\section*{Term ratios of $p^N$ with an $\alpha L(L+1)$ correction}

The terms of a $p^2$, $p^3$ or $p^4$ configuration have two intervals each. This page derives the ratio of these intervals when the Coulomb energy is supplemented by $\alpha L(L+1)$, the effective contribution of distant configurations. All angular factors are worked out from integrals over the unit sphere.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The $N$ open-shell electrons occupy one $p$ shell with a common radial function $R(r)$, normalised by $\int_0^\infty R^2r^2\,dr=1$. All other occupied shells are closed.
\item Spin-orbit coupling and external fields are left out, so $L$ and $S$ label the terms.
\item Distant configurations act through an effective operator within $p^N$. It is Hermitian, spin-free and rotation invariant, and contains one-electron and two-electron parts.
\item Angular momenta are in units of $\hbar$. The Slater integral is
\begin{equation}
F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty \frac{r_<^k}{r_>^{k+1}}R^2(r_1)R^2(r_2)\,r_1^2r_2^2\,dr_1dr_2 ,
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r_1,r_2$, and $k$ is an index, not a power. We write $F_2=F^2/25$. The integrand is positive, so the Coulomb value of $F_2$ is positive.
\end{enumerate}

The ratios are defined as
\begin{equation}
\rho_2=\rho_4=\frac{E({}^1S)-E({}^1D)}{E({}^1D)-E({}^3P)},\qquad
\rho_3=\frac{E({}^2P)-E({}^2D)}{E({}^2D)-E({}^4S)} .
\label{eq:def}
\end{equation}
The equality of $\rho_2$ and $\rho_4$ at equal parameters is proved below.

\subsection*{Step 1: the Coulomb interaction of one pair}

Let $\mathbf n_1,\mathbf n_2$ be the unit vectors towards the two electrons. The Legendre expansion of $1/r_{12}$, averaged over the common radial function, gives the angular operator
\begin{equation}
V_{12}=\sum_k F^kP_k(\mathbf n_1\cdot\mathbf n_2).
\end{equation}
Take the real $p$ orbitals $|c\rangle=\sqrt{3/4\pi}\,n_c$ with $c=x,y,z$. A matrix element for electron 1 contains the product $n_cn_d$, which is a sum of spherical harmonics of degrees 0 and 2. By orthogonality, $k=0$ and $k=2$ alone contribute. The $k=0$ part is the constant $F^0$.

For $k=2$ define $Q_{ab}=n_an_b-\delta_{ab}/3$. Then
\begin{equation}
P_2(\mathbf n_1\cdot\mathbf n_2)=\frac32\left[(\mathbf n_1\cdot\mathbf n_2)^2-\frac13\right]
=\frac32\sum_{ab}Q_{ab}(1)Q_{ab}(2).
\end{equation}
The second equality follows from $\sum_{ab}Q_{ab}(1)Q_{ab}(2)=(\mathbf n_1\cdot\mathbf n_2)^2-\frac13-\frac13+\frac39$.

The average of $n_an_bn_cn_d$ over the sphere is $(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})/15$: rotation invariance and permutation symmetry fix the form, and contracting $a=b$, $c=d$ fixes the factor, since the left side becomes 1 and the bracket becomes 15. With the normalisation of the orbitals,
\begin{equation}
\langle c|Q_{ab}|d\rangle=\frac15(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})-\frac{2}{15}\delta_{ab}\delta_{cd}.
\end{equation}
Electron 1 goes from $d$ to $c$ and electron 2 from $f$ to $e$. Summing the product over $a,b$ gives
\begin{equation}
\sum_{ab}\langle c|Q_{ab}|d\rangle\langle e|Q_{ab}|f\rangle
=\frac{2}{25}(\delta_{ce}\delta_{df}+\delta_{cf}\delta_{de})-\frac{4}{75}\delta_{cd}\delta_{ef}.
\end{equation}
The last coefficient is $-\frac{8}{75}+\frac{4}{75}$, from the two cross terms and the square of the trace term.

Now introduce two operators on the orbital pair space,
\begin{equation}
\langle ce|X_{12}|df\rangle=\delta_{cf}\delta_{de},\qquad
\langle ce|K_{12}|df\rangle=\delta_{ce}\delta_{df}.
\end{equation}
$X_{12}$ exchanges the orbitals of the two electrons. $K_{12}$ is three times the projector on the state $\sum_a|aa\rangle/\sqrt3$, which is the pair state with $L=0$. After multiplication by $\frac32$, the $k=2$ part of the interaction is $F_2\,g_{12}$ with
\begin{equation}
g_{12}=3K_{12}+3X_{12}-2 .
\label{eq:gKX}
\end{equation}

\subsection*{Step 2: rewriting the pair operator in angular momenta}

In the real basis $\langle c|l_k|d\rangle=-i\varepsilon_{kcd}$. Hence
\begin{equation}
\langle ce|\mathbf l_1\cdot\mathbf l_2|df\rangle=-\sum_k\varepsilon_{kcd}\varepsilon_{kef}
=\delta_{cf}\delta_{de}-\delta_{ce}\delta_{df},
\end{equation}
that is, $\mathbf l_1\cdot\mathbf l_2=X_{12}-K_{12}$. Eliminating $K_{12}$ from \eqref{eq:gKX} gives
\begin{equation}
g_{12}=6X_{12}-3\,\mathbf l_1\cdot\mathbf l_2-2 .
\label{eq:gX}
\end{equation}

The spin exchange operator is $\frac12+2\mathbf s_1\cdot\mathbf s_2$. Indeed, $\mathbf s_1\cdot\mathbf s_2$ equals $\frac14$ in the triplet and $-\frac34$ in the singlet, so the operator has the values $+1$ and $-1$ required of an exchange. An antisymmetric state changes sign when orbitals and spins of a pair are exchanged together. On such states, therefore,
\begin{equation}
X_{ij}=-\frac12-2\,\mathbf s_i\cdot\mathbf s_j ,
\end{equation}
and \eqref{eq:gX} becomes
\begin{equation}
g_{ij}=-5-3\,\mathbf l_i\cdot\mathbf l_j-12\,\mathbf s_i\cdot\mathbf s_j .
\label{eq:gls}
\end{equation}
This holds for each pair in an antisymmetric $N$-electron state, because every transposition gives the factor $-1$.

\subsection*{Step 3: the sum over pairs}

Squaring $\mathbf L=\sum_i\mathbf l_i$ and $\mathbf S=\sum_i\mathbf s_i$, with $\mathbf l_i^2=2$ and $\mathbf s_i^2=\frac34$, yields
\begin{equation}
\sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\frac{L(L+1)-2N}{2},\qquad
\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\frac{S(S+1)-\frac34N}{2}.
\label{eq:pairs}
\end{equation}
There are $N(N-1)/2$ pairs. Inserting \eqref{eq:pairs} into the sum of \eqref{eq:gls},
\begin{equation}
\sum_{i<j}g_{ij}=\frac{5N(4-N)}{2}-\frac32L(L+1)-6S(S+1).
\label{eq:G}
\end{equation}
The constant collects $-\frac52N(N-1)+3N+\frac92N$.

The kinetic energy, the attraction of the nucleus and the field of the closed shells are rotation-invariant and spin-independent within the $p$ shell. They give the same energy to each of its electrons. Together with the $F^0$ part they form a constant $E_c(N)$ shared by all terms of one configuration.

\subsection*{Step 4: why the correction has the form $\alpha L(L+1)$}

The orbital pair space $p\otimes p$ contains $L=0,1,2$ once each. By Schur's lemma, a rotation-invariant two-electron operator is fixed by three numbers $w_S,w_P,w_D$, its values for $L=0,1,2$. We seek them in the form
\begin{equation}
w=c+\delta_2\,g_{12}+2\alpha\,\mathbf l_1\cdot\mathbf l_2 .
\label{eq:w}
\end{equation}
For $L=0,1,2$ the product $\mathbf l_1\cdot\mathbf l_2=\frac12L(L+1)-2$ equals $-2,-1,1$. The exchange $X_{12}=\mathbf l_1\cdot\mathbf l_2+K_{12}$ equals $1,-1,1$, and \eqref{eq:gX} gives $g_{12}=10,-5,1$. Subtracting the values of \eqref{eq:w} in pairs,
\begin{equation}
w_S-w_D=9\delta_2-6\alpha,\qquad w_D-w_P=6\delta_2+4\alpha .
\end{equation}
These equations have the unique solution
\begin{equation}
\delta_2=\frac{2w_S+w_D-3w_P}{36},\qquad
\alpha=\frac{5w_D-3w_P-2w_S}{24},
\label{eq:solve}
\end{equation}
and $c=w_D-\delta_2-2\alpha$ completes it. The form \eqref{eq:w} therefore covers every operator allowed by premise 3, apart from its one-electron part, which is a constant per electron.

The part $\delta_2g_{12}$ has the structure of the Coulomb term. We absorb $\delta_2$ into $F_2$, which from here on is an effective parameter and is taken to be positive. By \eqref{eq:pairs}, the remaining part sums to
\begin{equation}
2\alpha\sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\alpha L(L+1)-2N\alpha ,
\end{equation}
and its constant joins $E_c(N)$.

An example shows that $\alpha$ can be positive. Let the ${}^1S$ state of $p^2$ couple with matrix element $v$ to one distant state, higher by $\Delta>0$, with $|v|\ll\Delta$. Second-order perturbation theory gives $w_S=-|v|^2/\Delta$ and $w_P=w_D=0$. From \eqref{eq:solve}, $\alpha=|v|^2/(12\Delta)>0$ and $\delta_2=-|v|^2/(18\Delta)$. The depression of ${}^1S$ thus appears as a positive $\alpha$ together with a reduced $F_2$.

\subsection*{Step 5: the terms and their energies}

Steps 3 and 4 combine to
\begin{equation}
E(L,S)=E_c(N)+F_2\left[\frac{5N(4-N)}{2}-\frac32L(L+1)-6S(S+1)\right]+\alpha L(L+1).
\label{eq:E}
\end{equation}

The allowed terms follow from antisymmetry.

\begin{itemize}
\item $p^2$: the orbital exchange is $+1$ for $L=0,2$ and $-1$ for $L=1$. The former need a spin singlet and the latter a triplet. The terms are ${}^1S$, ${}^1D$, ${}^3P$.
\item $p^4$: the filled shell has $M_L=M_S=0$, so four electrons have the opposite $M_L,M_S$ of the two missing ones. The set of values is symmetric under sign reversal, and the terms are those of $p^2$.
\item $p^3$: three parallel spins fill $m=1,0,-1$ once each, which gives ${}^4S$. For $M_S=\frac12$, the two spin-up electrons leave one value $m'$ empty and contribute $-m'$, while the spin-down electron contributes any $m$. The nine sums $m-m'$ are the $M_L$ values of one $D$, one $P$ and one $S$. The $S$ belongs to ${}^4S$, so ${}^2D$ and ${}^2P$ remain.
\end{itemize}

Evaluating \eqref{eq:E} for $p^2$ gives
\begin{align}
E({}^1S)&=E_c(2)+10F_2,\nonumber\\
E({}^1D)&=E_c(2)+F_2+6\alpha,\\
E({}^3P)&=E_c(2)-5F_2+2\alpha,\nonumber
\end{align}
and for $p^3$
\begin{align}
E({}^2P)&=E_c(3)+2\alpha,\nonumber\\
E({}^2D)&=E_c(3)-6F_2+6\alpha,\\
E({}^4S)&=E_c(3)-15F_2.\nonumber
\end{align}
In \eqref{eq:E} the number $N$ enters through terms common to the whole configuration. The intervals of $p^4$ are therefore the same functions of $F_2$ and $\alpha$ as those of $p^2$.

\subsection*{Step 6: the ratios}

Subtraction and division give the result:
\begin{equation}
\boxed{\;\rho_2=\rho_4=\frac{9F_2-6\alpha}{6F_2+4\alpha},\qquad
\rho_3=\frac{6F_2-4\alpha}{9F_2+6\alpha}\;}
\label{eq:result}
\end{equation}
With $x=\alpha/F_2$ the common structure is visible:
\begin{equation}
\rho_2=\frac32\,\frac{3-2x}{3+2x},\qquad
\rho_3=\frac23\,\frac{3-2x}{3+2x}.
\label{eq:x}
\end{equation}
For $\alpha=0$ the ratios are $\frac32$ and $\frac23$, whatever the radial function. If two configurations $p^2$ and $p^3$ have equal $x$, then
\begin{equation}
\rho_2=\frac94\,\rho_3 .
\label{eq:94}
\end{equation}
The parameters $F_2$ and $\alpha$ may differ between the two configurations as long as their quotient agrees.

For $-\frac32<x<\frac32$ all four intervals in \eqref{eq:def} are positive. In this range
\begin{equation}
\frac{d\rho_2}{dx}=-\frac{18}{(3+2x)^2}<0 ,
\end{equation}
so a positive $\alpha$ lowers the ratio, and each $\rho_2>0$ belongs to one $x$. Solving \eqref{eq:x} for it,
\begin{equation}
x=\frac32\,\frac{3-2\rho_2}{3+2\rho_2}.
\label{eq:inv}
\end{equation}
If the interval $B=E({}^1D)-E({}^3P)$ is also known, then $E({}^1S)-E({}^1D)=\rho_2B$. The two interval equations give
\begin{equation}
F_2=\frac{(3+2\rho_2)B}{36},\qquad \alpha=\frac{(3-2\rho_2)B}{24}.
\label{eq:fit}
\end{equation}
Two intervals of $p^2$ thus determine two parameters and leave no test of the model within that configuration. Relation \eqref{eq:94} supplies a test once equal $x$ is assumed for a $p^3$ configuration.

\subsection*{Numerical illustration: a model of C I $2p^2$}

Consider a model of an isolated neutral carbon atom in a process plasma, with the open shell $2p^2$. Its ratio is assumed to be $\rho_2=$ 1.13, and its interval $E({}^1D)-E({}^3P)$ is assumed to be $B=$ 1.2 eV. The results below belong to this model.

Equation \eqref{eq:inv} gives
\begin{equation}
\frac{\alpha}{F_2}=\text{0.211} ,
\end{equation}
and \eqref{eq:fit} gives $F_2=$ 0.175 eV and $\alpha=$ 37 meV. The effective Slater integral is $F^2=25F_2=$ 4.38 eV.

Inserting these parameters into the interval formula returns $9F_2-6\alpha=$ 1.36 eV for $E({}^1S)-E({}^1D)$. Without the correction, the same $F_2$ would give $9F_2=$ 1.58 eV for this interval and $6F_2=$ 1.05 eV for $E({}^1D)-E({}^3P)$. The positive $\alpha$ narrows the upper interval and widens the lower one, which brings the ratio from $\frac32$ down to 1.13.

For a model $p^3$ configuration with the same $\alpha/F_2$, equation \eqref{eq:94} predicts $\rho_3=$ 0.502, compared with $\frac23$ for $\alpha=0$.

The ratio $\rho_2=\rho_4$ is compared with $\rho_3$ at equal $x=\alpha/F_2$ in the plot, where the vertical line marks the carbon model at $x=$ 0.211. Both ratios fall as $x$ grows, with $\rho_2$ above $\rho_3$ until they vanish together at $x=\frac32$.

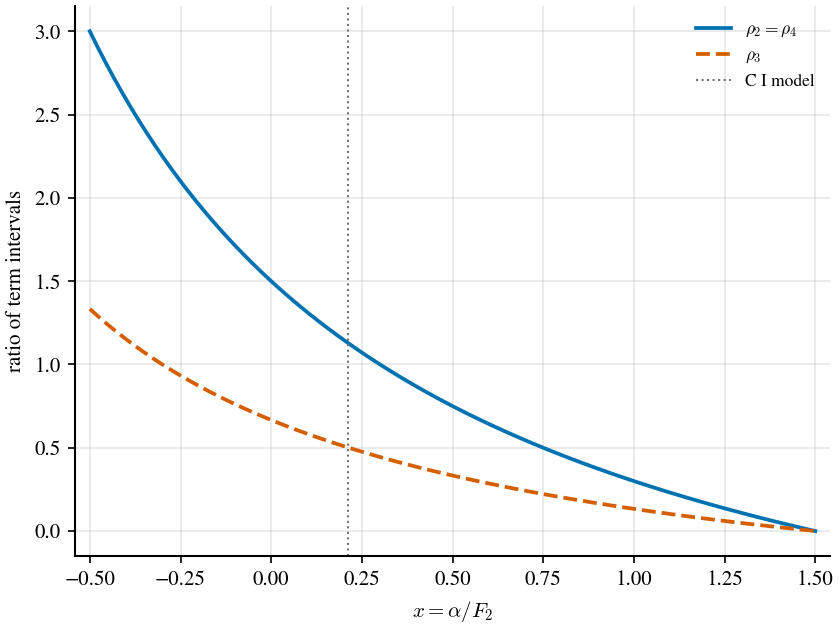

